# Width of a chromeless phase line for a zero of intensity at its centre

**Problem.** A clear mask carries one isolated line of width $w$ whose transmitted light is shifted in phase by $\pi$. There is no chrome. The mask is lit by a single plane wave at normal incidence and imaged at best focus by a lens of numerical aperture NA at vacuum wavelength $\lambda$.

(a) Show in two ways that the intensity at the centre of the line vanishes when $\mathrm{Si}(\pi\,\mathrm{NA}\,w/\lambda)=\pi/4$.
(b) Find $w$ for i-line exposure, with $\lambda$ = 365 nm and NA = 0.55.
(c) Describe the image at this width and at larger widths.

**Conventions.** All lengths are measured at wafer scale, that is, mask lengths times the magnification of the lens. The line occupies $|x|<w/2$ and is uniform along $y$. The field is scalar, and its amplitude is 1 where the mask is clear everywhere, so the intensity $I=E^2$ is in units of the clear-field intensity. The pupil passes spatial frequencies $|f|<\mathrm{NA}/\lambda$ with unit amplitude and zero phase and blocks the others. The mask transmission is

$$t(x)=\begin{cases}-1, & |x|<w/2\\ +1, & |x|>w/2.\end{cases}$$

The sine integral is $\mathrm{Si}(u)=\int_0^u \frac{\sin v}{v}\,dv$, an odd function that tends to $\pi/2$ as $u\to\infty$. Two scaled lengths are used:

$$u=\frac{\pi\,\mathrm{NA}\,w}{\lambda},\qquad q=\frac{2\pi\,\mathrm{NA}\,x}{\lambda}.$$

The edges of the line lie at $q=\pm u$.

## Derivation 1: superposition in real space

**Step 1: split the mask.** Write the transmission as a clear mask minus twice a slit:

$$t(x)=1-2\,s(x),\qquad s(x)=1 \text{ for } |x|<w/2,\ \text{ and } 0 \text{ otherwise}.$$

Imaging with coherent light is linear in the field, so the two parts can be imaged separately. The clear mask sends out the frequency $f=0$ alone. The pupil passes it unchanged, and its image is the constant 1.

**Step 2: image of a narrow strip.** A strip of unit strength at the origin contains all frequencies with equal weight. After the pupil its image is

$$h(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}e^{2\pi i f x}\,df=\frac{\sin(2\pi\,\mathrm{NA}\,x/\lambda)}{\pi x}.$$

**Step 3: add the strips of the slit.** The field is

$$E(x)=1-2\int_{-w/2}^{w/2}h(x-x')\,dx'.$$

Put $v=2\pi\,\mathrm{NA}\,(x-x')/\lambda$. Then $h\,|dx'|=\dfrac{\sin v}{\pi v}\,|dv|$, and $v$ covers the interval from $q-u$ to $q+u$. Hence

$$E(x)=1-\frac{2}{\pi}\left[\mathrm{Si}(q+u)-\mathrm{Si}(q-u)\right]=1-\frac{2}{\pi}\left[\mathrm{Si}(u+q)+\mathrm{Si}(u-q)\right].$$

**Step 4: go to the centre.** At $q=0$ the two terms are equal:

$$E(0)=1-\frac{4}{\pi}\,\mathrm{Si}(u).$$

The field is real, so $I(0)=E(0)^2$ vanishes if and only if

$$\boxed{\mathrm{Si}\!\left(\frac{\pi\,\mathrm{NA}\,w}{\lambda}\right)=\frac{\pi}{4}}$$

## Derivation 2: diffraction orders of a grating whose pitch grows

**Step 1: repeat the line.** Place identical lines at pitch $P>w$. The mask is now periodic, and its light leaves in discrete orders $m$ at frequencies $m/P$. Their amplitudes are the Fourier coefficients

$$c_m=\frac1P\int_{-P/2}^{P/2}t(x)\,e^{-2\pi i m x/P}\,dx.$$

The constant part of $t$ contributes to $m=0$ alone, so

$$c_0=1-\frac{2w}{P},\qquad c_m=-\frac{2\sin(\pi m w/P)}{\pi m}\quad(m\neq0).$$

**Step 2: count the orders that pass.** Choose the pitches

$$P=\left(M+\tfrac12\right)\frac{\lambda}{\mathrm{NA}},\qquad M=1,2,3,\dots$$

The pupil edge then falls midway between orders $M$ and $M+1$. The orders $-M,\dots,M$ pass and all others are blocked. At $x=0$ every order has phase factor 1, so the central field is the sum of the amplitudes:

$$E_P(0)=\sum_{m=-M}^{M}c_m .$$

**Step 3: recognise a midpoint sum.** Define

$$\Delta=\frac{\pi w}{P}=\frac{u}{M+\frac12}.$$

For $m\neq0$ this gives $c_m=-\dfrac{2}{\pi}\,\Delta\,\dfrac{\sin(m\Delta)}{m\Delta}$. The term $-2w/P$ in $c_0$ equals $-\dfrac2\pi\Delta$, which is the same expression with $\sin(m\Delta)/(m\Delta)$ replaced by its limit 1 at $m=0$. Therefore

$$E_P(0)=1-\frac{2}{\pi}\sum_{m=-M}^{M}\Delta\,\frac{\sin(m\Delta)}{m\Delta}.$$

The sum has $2M+1$ cells of width $\Delta$, centred on the points $m\Delta$. Together they cover the interval from $-(M+\frac12)\Delta=-u$ to $+u$ without gap or overlap.

**Step 4: isolate the line.** Let $M\to\infty$ at fixed $w$. The pitch grows without bound and $\Delta\to0$. Because $\sin v/v$ is continuous once it is given the value 1 at $v=0$, the sum tends to its integral:

$$E(0)=1-\frac2\pi\int_{-u}^{u}\frac{\sin v}{v}\,dv=1-\frac4\pi\,\mathrm{Si}(u).$$

Setting this to zero gives $\mathrm{Si}(u)=\pi/4$ again.

**Check at finite pitch.** With $w$ fixed at the value found in part (b), the sum of Step 3 gives:

| $M$ | pitch $P$ (nm) | central field $E_P(0)$ |
|---|---|---|
| 1 | 995.5 | −0.00400 |
| 2 | 1659 | −0.00143 |
| 4 | 2986 | −4.42 × 10⁻⁴ |
| 8 | 5641 | −1.24 × 10⁻⁴ |

The magnitude falls from row to row, towards the zero of the isolated line.

## Part (b): the width

**There is one root.** On $0<u<\pi$ the derivative $\sin u/u$ is positive, so $\mathrm{Si}$ rises steadily from 0. Beyond $\pi$ the successive lobes of $\sin v/v$ alternate in sign, begin with a negative one and shrink in area. Hence $\mathrm{Si}(u)\ge\mathrm{Si}(2\pi)$ = 1.418 for all $u\ge\pi$. This bound exceeds $\pi/4$ = 0.7854. The equation therefore has exactly one positive root $u_0$, and it lies below $\pi$.

**Newton's method.** Since $\mathrm{Si}'(u)=\sin u/u$, the iteration is

$$u_{\text{new}}=u-\frac{u}{\sin u}\left[\mathrm{Si}(u)-\frac\pi4\right].$$

Starting from $u=\pi/4$, the first step gives 0.814746 and the second gives 0.814866. The root is $u_0$ = 0.814866.

**Result.** From $w_0=u_0\lambda/(\pi\,\mathrm{NA})$,

$w_0$ = 0.2594 $\lambda/\mathrm{NA}$ = **172.1 nm**.

## Part (c): the image

**At $w=w_0$.** The profile of Derivation 1 is even in $q$, so its first derivative vanishes at the centre. Its second derivative there is

$$\left.\frac{d^2E}{dq^2}\right|_{q=0}=\frac4\pi\,\frac{\sin u-u\cos u}{u^2}.$$

The numerator is zero at $u=0$ and has derivative $u\sin u$, so it is positive for $0<u\le\pi$. With $E(0)=0$, the leading terms near the centre are

$$E\simeq A\,q^2,\qquad I\simeq A^2q^4,\qquad A=\frac2\pi\,\frac{\sin u_0-u_0\cos u_0}{u_0^2},$$

with $A$ = 0.162. The intensity minimum is a single dark line with a quartic floor.

**Effect of a width error.** Differentiating $E(0)$ with respect to $w$ gives, to leading order in an error $\delta$,

$$I(0)\simeq\left(\frac{4\,\mathrm{NA}\,\delta}{\lambda}\,\frac{\sin u_0}{u_0}\right)^2.$$

For $\delta$ = 10 nm this is 0.00290. The full expression $[1-\frac4\pi\mathrm{Si}(u)]^2$ at $w_0+\delta$ gives 0.00286.

**At $w>w_0$.** By the root count above, $\mathrm{Si}(u)>\pi/4$ for every larger width, so $E(0)<0$. Far from the line $E\to1$. The field is continuous and must cross zero on each side of the centre. The central null has thus split into a pair of nulls with light between them, and this happens as soon as $w$ exceeds $w_0$.

The plot below shows the intensity profile $I(x)$ for three line widths, at $\lambda$ = 365 nm and NA = 0.55. At $w_0$ there is a single dark line with a flat floor, while at $2w_0$ and $4w_0$ two nulls enclose a bright peak, which at $4w_0$ rises above the clear-field intensity.

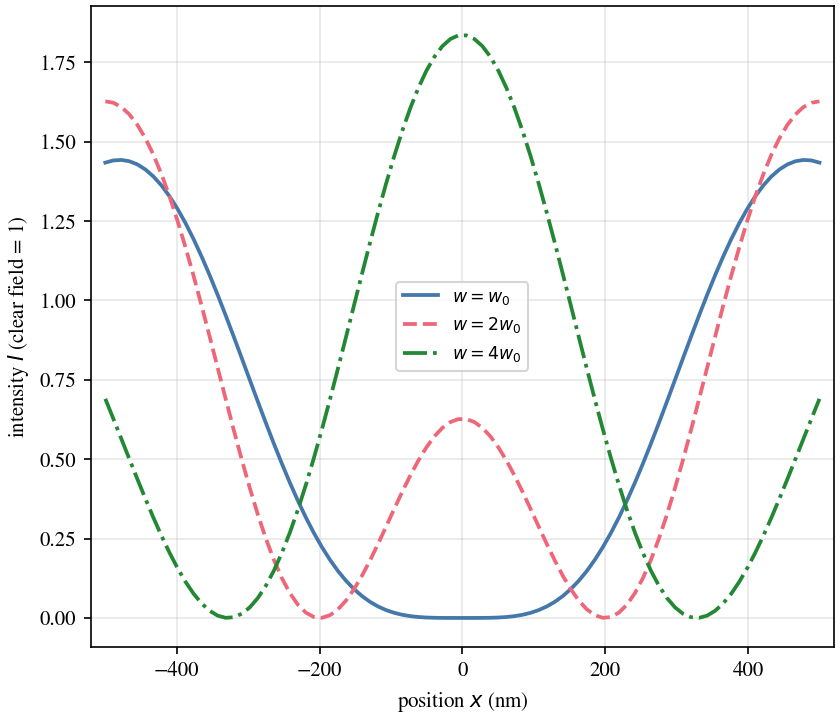

| $w$ | edge at $x=w/2$ (nm) | $I(0)$ | null at $\pm x$ (nm) |
|---|---|---|---|
| $2w_0$ | 172.1 | 0.628 | 199.7 |
| $4w_0$ | 344.3 | 1.84 | 328.2 |
| $8w_0$ | 688.5 | 0.658 | 680.9 |

**Limit of a very wide line.** At a fixed distance $d$ outside the right-hand edge, $x=w/2+d$, let $w\to\infty$. Then $\mathrm{Si}(q+u)\to\pi/2$ while $q-u=2\pi\,\mathrm{NA}\,d/\lambda$ stays fixed, and

$$E\to\frac2\pi\,\mathrm{Si}\!\left(\frac{2\pi\,\mathrm{NA}\,d}{\lambda}\right).$$

Since $\mathrm{Si}$ is odd and positive for positive argument, this vanishes at $d=0$ and nowhere else. The same holds at the left-hand edge by symmetry. At the centre $E\to-1$, so $I\to1$. A very wide phase line therefore gives a dark line at each edge, and the intensity at its centre tends to the clear-field value.

## What each route assumes

**Both routes** assume:

- a thin mask, with transmission exactly $\pm1$ and abrupt edges;
- a scalar field;
- one plane wave at normal incidence, so that fields add before squaring;
- a uniform pupil without aberration or defocus.

The one-dimensional pupil follows from the uniformity of the line along $y$. The diffracted light then has $f_y=0$, and a circular pupil of the same NA passes the same interval $|f|<\mathrm{NA}/\lambda$ on that axis.

**Derivation 1** also assumes that the image of a strip keeps its shape when the strip is moved, so that one function $h$ serves the whole slit. It treats the isolated line directly, needs no limit in pitch, and yields the full profile $E(x)$ used in part (c).

**Derivation 2** also assumes that the isolated line is the limit of a grating as $P\to\infty$, taken along pitches for which no order meets the pupil edge. It needs no strip image $h$. It yields the field at the centre alone, but for finite pitch as well.

The routes perform the two integrations in opposite order. The first integrates over the pupil and then over the line. The second integrates over the line and then sums over the pupil. Their agreement checks the factor $4/\pi$ and the argument $\pi\,\mathrm{NA}\,w/\lambda$.